# Spin-flip symmetry of the $M=0$ CI vector

A wavefunction with equally many $\alpha$ and $\beta$ electrons can be stored as a square table of coefficients. This guide proves that the table is symmetric when the total spin $S$ is even and antisymmetric when $S$ is odd. It then counts the independent entries in two ways. At each **Predict**, cover the lines below and write down your answer before reading on.

## 1. Premises and conventions

- There are $n$ orthonormal spatial orbitals, and each is used with both spins $\alpha$ and $\beta$.
- The electron number is even, $N=2k$, with $1\le k\le n$.
- Spin is measured in units of $\hbar$. $M$ is the eigenvalue of $S_z$, and $S(S+1)$ is that of $\mathbf S^2$.
- A *string* $I$ is a set of $k$ orbitals $i_1<i_2<\dots<i_k$. There are $d=\binom{n}{k}$ strings.
- The creation operators of a string are written in increasing order:

$$A_I=a^\dagger_{i_1\alpha}\cdots a^\dagger_{i_k\alpha},\qquad B_I=a^\dagger_{i_1\beta}\cdots a^\dagger_{i_k\beta}.$$

- A determinant is the $\alpha$ string followed by the $\beta$ string, acting on the vacuum:

$$|I,J\rangle=A_I B_J|\mathrm{vac}\rangle .$$

These $d^2$ determinants are an orthonormal basis of the $N$-electron space with $M=0$. A general vector in it is

$$\Psi=\sum_{I,J}C(I,J)\,|I,J\rangle ,$$

where the coefficients may be complex. The claim is that, if $\Psi$ has total spin $S$,

$$C(I,J)=(-1)^S\,C(J,I).$$

The plan is to apply one spin rotation to $\Psi$ and evaluate the outcome twice: once through the determinants, and once through the total spin.

## 2. Rotating one electron

Take the rotation of spin by $\pi$ about the $y$ axis,

$$U=e^{-i\pi S_y}.$$

For one electron $S_y=\sigma_y/2$. Since $\sigma_y^2=1$, the exponential series separates into even and odd powers:

$$e^{-i\theta\sigma_y/2}=\cos\frac{\theta}{2}-i\sigma_y\sin\frac{\theta}{2}.$$

At $\theta=\pi$ this becomes

$$-i\sigma_y=\begin{pmatrix}0&-1\\1&0\end{pmatrix}.$$

**Predict.** What happens to $\alpha=(1,0)^T$ and to $\beta=(0,1)^T$?

The columns of the matrix give the answer: $\alpha\to\beta$ and $\beta\to-\alpha$. The spatial orbital is untouched. In terms of creation operators,

$$U a^\dagger_{p\alpha}U^\dagger=a^\dagger_{p\beta},\qquad U a^\dagger_{p\beta}U^\dagger=-a^\dagger_{p\alpha},\qquad U|\mathrm{vac}\rangle=|\mathrm{vac}\rangle .$$

The last relation holds because $S_y$ annihilates the vacuum.

## 3. Rotating a determinant

Insert $U^\dagger U=1$ between neighbouring creation operators. Each operator in $A_I$ changes from $\alpha$ to $\beta$ without a sign. Each of the $k$ operators in $B_J$ changes from $\beta$ to $\alpha$ with a factor $-1$. Hence

$$U|I,J\rangle=(-1)^k B_I A_J|\mathrm{vac}\rangle .$$

The result has its $\beta$ string first, which is not the agreed order.

**Predict.** What sign arises when $A_J$ is moved to the left of $B_I$? Does a sign survive in the end?

Each of the $k$ operators in $A_J$ passes each of the $k$ operators in $B_I$. Creation operators anticommute, so the $k^2$ exchanges give $(-1)^{k^2}$. Therefore

$$U|I,J\rangle=(-1)^{k+k^2}A_JB_I|\mathrm{vac}\rangle=|J,I\rangle ,$$

because $k+k^2=k(k+1)$ is a product of consecutive integers and so is even. The rotation exchanges the two strings with sign $+1$ for every $k$.

Now apply $U$ to the whole vector. It is a linear operator, so the coefficients are not conjugated:

$$U\Psi=\sum_{I,J}C(I,J)|J,I\rangle=\sum_{I,J}C(J,I)|I,J\rangle .$$

The second form follows by exchanging the names of the summation indices. In words, $U$ transposes the coefficient table.

## 4. Rotating a state of definite spin

The second evaluation uses the fact that $\Psi$ has spin $S$. Since $M=0$, $S$ is an integer.

The ladder operators $S_\pm=S_x\pm iS_y$ generate from $\Psi$ a multiplet with one state for each $M=-S,\dots,S$. With the standard phases, the matrix elements of $S_\pm$ in this multiplet depend on $S$ and $M$ alone. The same is then true of $S_y=(S_+-S_-)/(2i)$ and of its exponential $U$. We may therefore find the action of $U$ in any convenient multiplet with the same $S$.

For $S=0$, $S_y\Psi=0$ and $U\Psi=\Psi$. For $S\ge1$, take $S$ pairs of spins one-half, all distinguishable, and start from the product $\alpha\alpha\cdots\alpha$. It has $M=S$ and is annihilated by $S_+$, so its total spin is $S$. Apply $S_-$ to it $S$ times. Each application turns one $\alpha$ into $\beta$. Every arrangement with $S$ factors $\alpha$ and $S$ factors $\beta$ is reached in $S!$ orders, so the result is proportional to

$$w_S=\text{sum of all products with }S\text{ factors }\alpha\text{ and }S\text{ factors }\beta .$$

This is the $M=0$ member of the multiplet.

**Predict.** Apply $\alpha\to\beta$, $\beta\to-\alpha$ to every factor. What becomes of $w_S$?

Each product contains $S$ factors $\beta$ and so acquires $(-1)^S$. Exchanging $\alpha$ and $\beta$ maps the set of arrangements onto itself, because both spins occur equally often. Thus $Uw_S=(-1)^Sw_S$, and for the many-electron state

$$U\Psi=(-1)^S\Psi .$$

As a small example, $w_1=\alpha\beta+\beta\alpha$ goes to $-\beta\alpha-\alpha\beta=-w_1$.

## 5. The symmetry of the vector

Set the two evaluations equal:

$$\sum_{I,J}C(J,I)|I,J\rangle=(-1)^S\sum_{I,J}C(I,J)|I,J\rangle .$$

The determinants are linearly independent, so their coefficients agree one by one:

$$\boxed{\,C(J,I)=(-1)^S\,C(I,J)\,}$$

Multiplication by $(-1)^S$ gives the equivalent form $C(I,J)=(-1)^SC(J,I)$.

**Predict.** What does the result say about a determinant with $I=J$ when $S$ is odd?

It says $C(I,I)=-C(I,I)$, hence $C(I,I)=0$. A determinant in which every occupied orbital holds two electrons is absent from every odd-spin state.

The sign belongs to the chosen operator order. Take two electrons in orbitals $g$ and $u$, with $g$ before $u$, and suppose instead that operators are ordered by orbital. The determinant with $g\beta$ and $u\alpha$ is then

$$a^\dagger_{g\beta}a^\dagger_{u\alpha}|\mathrm{vac}\rangle=-a^\dagger_{u\alpha}a^\dagger_{g\beta}|\mathrm{vac}\rangle=-|u,g\rangle .$$

Its coefficient is the negative of $C(u,g)$, while that of $|g,u\rangle$ is unchanged. In that order the triplet has two equal coefficients, although the state is the same.

## 6. Counting by symmetry

Let $V_S$ be the space of all $M=0$ vectors with spin $S$. The full $M=0$ space is the direct sum of $V_0,V_1,\dots,V_k$. On $V_S$, $U$ equals $(-1)^S$. The eigenspace of $U$ with eigenvalue $+1$ is therefore the sum of the even-$S$ spaces, and that with eigenvalue $-1$ is the sum of the odd-$S$ spaces.

**Predict.** Use $U|I,J\rangle=|J,I\rangle$ to write a basis of each eigenspace. How many vectors are in each?

For $I\ne J$, each pair of determinants gives two combinations,

$$\frac{|I,J\rangle+|J,I\rangle}{\sqrt2},\qquad\frac{|I,J\rangle-|J,I\rangle}{\sqrt2},$$

with eigenvalues $+1$ and $-1$. There are $d(d-1)/2$ such pairs. The $d$ determinants $|I,I\rangle$ also have eigenvalue $+1$. Hence

$$\dim(\text{even }S)=\frac{d(d-1)}2+d=\frac{d(d+1)}2,\qquad \dim(\text{odd }S)=\frac{d(d-1)}2 .$$

The two numbers add up to $d^2$. The sign of a combination fixes the parity of $S$. It does not separate $S=0$ from $S=2$, since $U=+1$ on both spaces.

## 7. Counting by Weyl dimensions

The same numbers can be obtained without the rotation. Let $D_S=\dim V_S$ be the number of multiplets with spin $S$. For a given $M$ there are $k+M$ electrons with spin $\alpha$ and $k-M$ with spin $\beta$, so the number of determinants is

$$f(M)=\binom{n}{k+M}\binom{n}{k-M}.$$

Binomial coefficients with a lower index below zero or above $n$ are zero.

**Predict.** Which multiplets have a state at $M=S$, but none at $M=S+1$?

Those with total spin equal to $S$. Every multiplet of larger spin contributes one state at both values, so

$$D_S=f(S)-f(S+1).$$

To put this in closed form, set $p=k+S$ and $q=k-S$. The ratios of neighbouring binomial coefficients give

$$D_S=\binom np\binom nq\left[1-\frac{(n-p)\,q}{(p+1)(n-q+1)}\right].$$

Over the common denominator, the numerator is

$$(p+1)(n-q+1)-(n-p)q=(n+1)(p+1-q)=(n+1)(2S+1).$$

Next use

$$\binom{n+1}{p+1}=\frac{n+1}{p+1}\binom np,\qquad \binom{n+1}{q}=\frac{n+1}{n+1-q}\binom nq .$$

The result is the Weyl dimension formula:

$$D_S=\frac{2S+1}{n+1}\binom{n+1}{k-S}\binom{n+1}{k+S+1}.$$

The sum over all spins telescopes. Since $f(k+1)=0$,

$$\sum_{S=0}^kD_S=f(0)=d^2 .$$

**Predict.** Which second sum would let you separate even from odd $S$?

The alternating sum. Insert $D_S=f(S)-f(S+1)$ and collect equal terms, using $f(-M)=f(M)$:

$$\sum_{S=0}^k(-1)^SD_S=f(0)+2\sum_{S=1}^k(-1)^Sf(S)=\sum_{M=-k}^{k}(-1)^Mf(M).$$

With $j=k+M$ this becomes

$$(-1)^k\sum_{j=0}^{2k}(-1)^j\binom nj\binom n{2k-j}.$$

The sum over $j$ is the coefficient of $x^{2k}$ in $(1-x)^n(1+x)^n=(1-x^2)^n$, which is $(-1)^k\binom nk$. The two signs cancel, and

$$\sum_{S=0}^k(-1)^SD_S=\binom nk=d .$$

Half the sum and half the difference of the two totals are

$$\sum_{S\text{ even}}D_S=\frac{d^2+d}2,\qquad\sum_{S\text{ odd}}D_S=\frac{d^2-d}2 ,$$

in agreement with Section 6.

## 8. What the symmetry does to a Hamiltonian

Let $H$ contain no spin operators. It then commutes with $S_y$, and therefore with $U$. For an even vector $\Phi_+$ and an odd vector $\Phi_-$,

$$\langle\Phi_+|H|\Phi_-\rangle=\langle\Phi_+|U^\dagger HU|\Phi_-\rangle=-\langle\Phi_+|H|\Phi_-\rangle ,$$

so the matrix element is zero. The CI matrix separates into blocks of dimensions $d(d+1)/2$ and $d(d-1)/2$.

## 9. Numerical illustration: minimal-basis H₂

Two atomic $s$ functions give two real molecular orbitals: $g$, even under inversion, and $u$, odd under inversion. Here $n=2$, $N=2$, $k=1$ and $d=2$.

**Predict.** How many even and odd combinations are there, and which spins do they have?

By Section 6 there are three even combinations and one odd combination. Two electrons allow $S=0$ and $S=1$, so the three are singlets and the one is the $M=0$ component of a triplet. The Weyl formula gives the same numbers:

$$D_0=\frac{1}{3}\binom{3}{1}\binom{3}{2}=3,\qquad D_1=\frac{3}{3}\binom{3}{0}\binom{3}{3}=1 .$$

The spins can also be checked directly with $S_+=\sum_p a^\dagger_{p\alpha}a_{p\beta}$:

$$S_+|g,u\rangle=a^\dagger_{g\alpha}a^\dagger_{u\alpha}|\mathrm{vac}\rangle,\qquad S_+|u,g\rangle=-a^\dagger_{g\alpha}a^\dagger_{u\alpha}|\mathrm{vac}\rangle .$$

The sum $|g,u\rangle+|u,g\rangle$ is annihilated and is a singlet. The difference is not annihilated and is the triplet component.

For the energies, let $h$ be the one-electron Hamiltonian. The two electrons have opposite spin, so exchange terms vanish by spin orthogonality, and

$$\langle a,b|H|c,e\rangle=h_{ac}\delta_{be}+\delta_{ac}h_{be}+(ac|be),$$

where $(ac|be)$ is the repulsion between the charge distributions $ac$ and $be$. Integrals with an odd number of $u$ orbitals vanish by inversion. Write $J_{pq}=(pp|qq)$, $K=(gu|gu)$ and $\Delta=h_{uu}-h_{gg}$. Count electronic energies from the one-electron energy of $|g,g\rangle$ and leave out the nuclear repulsion. In the order $(g,g),(g,u),(u,g),(u,u)$,

$$H=\begin{pmatrix}A&0&0&K\\0&B&K&0\\0&K&B&0\\K&0&0&G\end{pmatrix},\qquad
\begin{aligned}A&=J_{gg},\\B&=\Delta+J_{gu},\\G&=2\Delta+J_{uu}.\end{aligned}$$

The model uses assumed integrals: $\Delta=$ 21 eV, $J_{gg}=$ 18.5 eV, $J_{gu}=$ 18 eV, $J_{uu}=$ 19 eV and $K=$ 5 eV. The energies below are those of this model.

**Predict.** Which of $B+K$ and $B-K$ belongs to the triplet?

The triplet is the odd combination, with $C(g,u)=-C(u,g)$. Acting with $H$ on it gives $E_T=B-K$. The even open-shell combination gives $E_S=B+K$. The remaining two even states mix $(g,g)$ and $(u,u)$:

$$E_\pm=\frac{A+G}2\pm\sqrt{\left(\frac{G-A}2\right)^2+K^2}.$$

For the lower one, the first row of the eigenvalue equation gives $C(u,u)/C(g,g)=(E_--A)/K$, and normalisation fixes the rest. The upper one is orthogonal to it. Overall signs are free.

| State | $S$ | Energy / eV | $C(g,g)$ | $C(g,u)$ | $C(u,g)$ | $C(u,u)$ |
|---|---|---|---|---|---|---|
| $E_-$ | 0 | 17.92 | 0.993 | 0 | 0 | -0.115 |
| $E_T$ | 1 | 34.00 | 0 | $1/\sqrt2$ | $-1/\sqrt2$ | 0 |
| $E_S$ | 0 | 44.00 | 0 | $1/\sqrt2$ | $1/\sqrt2$ | 0 |
| $E_+$ | 0 | 61.58 | 0.115 | 0 | 0 | 0.993 |

The three singlet rows are symmetric tables, $C(I,J)=C(J,I)$ for all $I,J$. The triplet row is an antisymmetric table, $C(I,J)=-C(J,I)$ for all $I,J$. The two open-shell states contain the same determinants with the same weights. The relative sign alone distinguishes them, and in this model it separates their energies by $E_S-E_T=$ 10.00 eV.

$K$ is varied in the plot of the four energies, while $\Delta=$ 21 eV, $J_{gg}=$ 18.5 eV, $J_{gu}=$ 18 eV and $J_{uu}=$ 19 eV are held fixed. The open-shell singlet and the triplet start from the same energy at $K=0$ and separate linearly, one rising and the other falling. The two singlets that mix $(g,g)$ and $(u,u)$ are already far apart at $K=0$ and move away from each other only slowly.

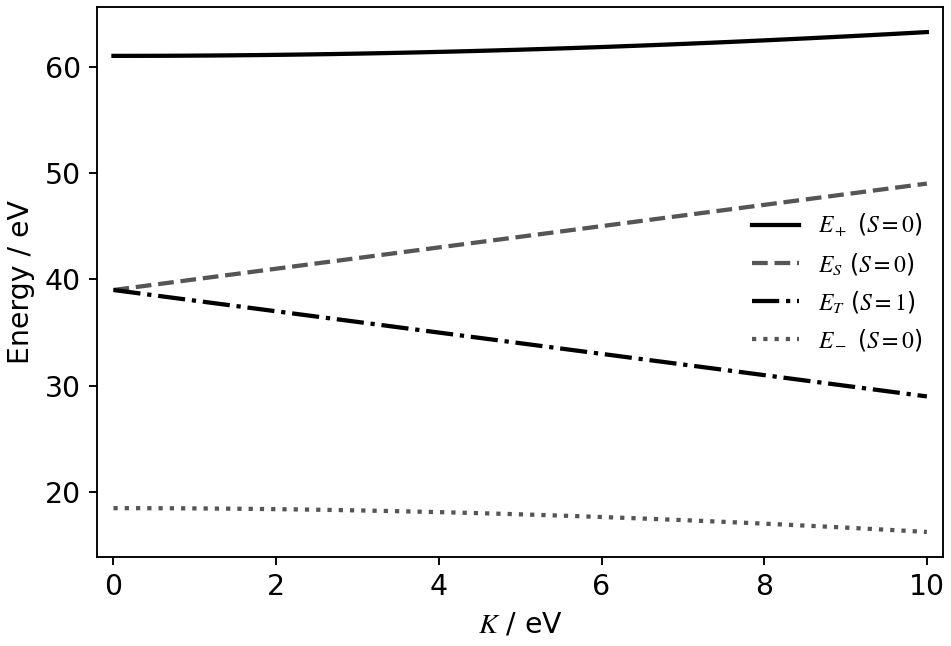

